Demodulation contrast behind a field-free layer: a two-site model

Student: Every carrier generated at the back reaches the front. Why should contrast suffer?

Lecturer: The mean survives, but the modulation need not. Take a neutral, field-free layer of thickness L, one-dimensional, with constant diffusion coefficient D and no recombination. Sinusoidally modulated light creates carriers at the reflecting back, x = 0. The front, x = L, collects perfectly, so the excess density n vanishes there. Complex amplitudes carry the factor e^(iωt). Let g be the amplitude of the generation flux and J that of the collected flux. The contrast factor is M = |J/g|.

Student: That is modulation depth. You promised demodulation contrast.

Lecturer: Let two ideal taps collect alternate half-periods, centred on the crest and the trough of a flux proportional to 1 + m cos ωt. Their difference divided by their sum is 2m/π. It is linear in m, so M multiplies it too.

Student: Then show me M without a differential equation.

Lecturer: Use two sites with spacing d = L/2. Site 0 sits at the back and owns a half-cell of width d/2. Site 1 owns a full cell of width d. The front is held empty. Carrier balance gives

(d/2) iω n₀ = g − (D/d)(n₀ − n₁)
d iω n₁ = (D/d)(n₀ − 2n₁)
J = (D/d) n₁

Put c = 1 + iωd²/(2D). The second line says n₀ = 2c n₁. The first says gd/D = c n₀ − n₁ = (2c² − 1) n₁. Hence J/g = 1/(2c² − 1).

With a = L √(ω/(2D)), we have c = 1 + ia²/4, so

J/g = 1/(1 − a⁴/8 + ia²)
M₂ = 1/√(1 + 3a⁴/4 + a⁸/64)

At ω = 0 this is 1: the mean is fully collected. For ω > 0 it is below 1.

Student: Why not one site? That would be smaller.

Lecturer: One half-cell of width L/2, emptying through D/L, gives J/g = 1/(1 + ia²). Its phase lag, arctan a², never reaches a quarter period. With two sites the real part of the denominator changes sign at a = 8^(1/4) = 1.68, and the lag passes a quarter period. In the continuous layer this happens at a = π/2 = 1.57, as the formula below shows. Within this family of chains, two sites are the fewest that do it.

Student: Still, a polynomial is not a hyperbolic cosine.

Lecturer: This one is. Set c = cosh θ; then 2c² − 1 = cosh 2θ. For N sites with d = L/N, the interior balance is n₍ⱼ₋₁₎ + n₍ⱼ₊₁₎ = 2c nⱼ, solved by nⱼ = A sinh((N − j)θ). The back cell gives gd/D = c n₀ − n₁ = A sinh θ cosh Nθ, and the front gives Jd/D = A sinh θ. Therefore

J/g = 1/cosh Nθ

holds exactly for each N. Since cosh θ − 1 = 2 sinh²(θ/2),

Nθ = 2N asinh(z/(2N)), with z = L √(iω/D) = (1 + i)a.

Two sites replace z by 4 asinh(z/4). As N → ∞, Nθ → z.

Student: And does the diffusion equation agree with that limit?

Lecturer: Solve D n″ = iωn with −D n′(0) = g and n(L) = 0. With q = √(iω/D),

n(x) = g sinh(q(L − x))/(Dq cosh qL)
J = −D n′(L) = g/cosh qL

Now cosh(a + ia) = cosh a cos a + i sinh a sin a, whose squared modulus is (cosh 2a + cos 2a)/2. So

M = |1/cosh(L √(iω/D))| = √(2/(cosh 2a + cos 2a))

Expanding under the root gives M = 1/√(1 + 2a⁴/3 + 2a⁸/315 + …). The two-site model has 3/4 where the layer has 2/3.

Student: Numbers, please. Germanium on silicon, 1000 nm thick, at 300 MHz.

Lecturer: I will treat a model layer in that role, with an assumed D = 50 cm²/s. The results belong to the model. I add a layer of 3000 nm for comparison.

L = 1000 nm: a = 0.434, two sites M₂ = 0.9869, continuous layer M = 0.9884
L = 3000 nm: a = 1.30, two sites M₂ = 0.5515, continuous layer M = 0.5801

Student: The thin layer loses just 1.2 percent. Your effect hardly matters.

Lecturer: In that model layer, at that frequency. M depends on a alone, and a² is proportional to ωL²/D. Tripling L does the same as raising the frequency ninefold, to 2700 MHz in the thin layer. Either way the loss becomes 42.0 percent.

Student: But for the thick layer your two sites are off by 4.9 percent.

Lecturer: That is the difference between 4 asinh(z/4) and z. Ten sites give M = 0.5788, closer to the continuous value. The hyperbolic-cosine law is already exact with two sites; refining the chain changes its argument.

a = L √(ω/(2D)) is varied in the plot of M for the continuous layer and for two sites; the vertical lines mark the two thicknesses at 300 MHz with the assumed D = 50 cm²/s. Both curves start at 1 and stay almost flat as far as the thin layer, then fall steeply through the thick one. The two-site curve runs below the continuous one, and the gap, hardly visible at the first line, is clear at the second.

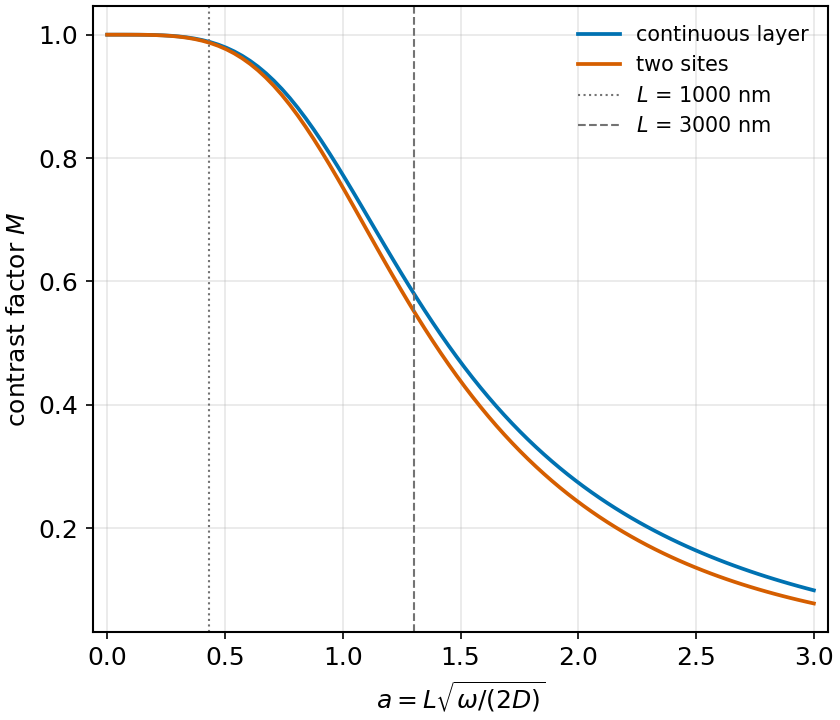

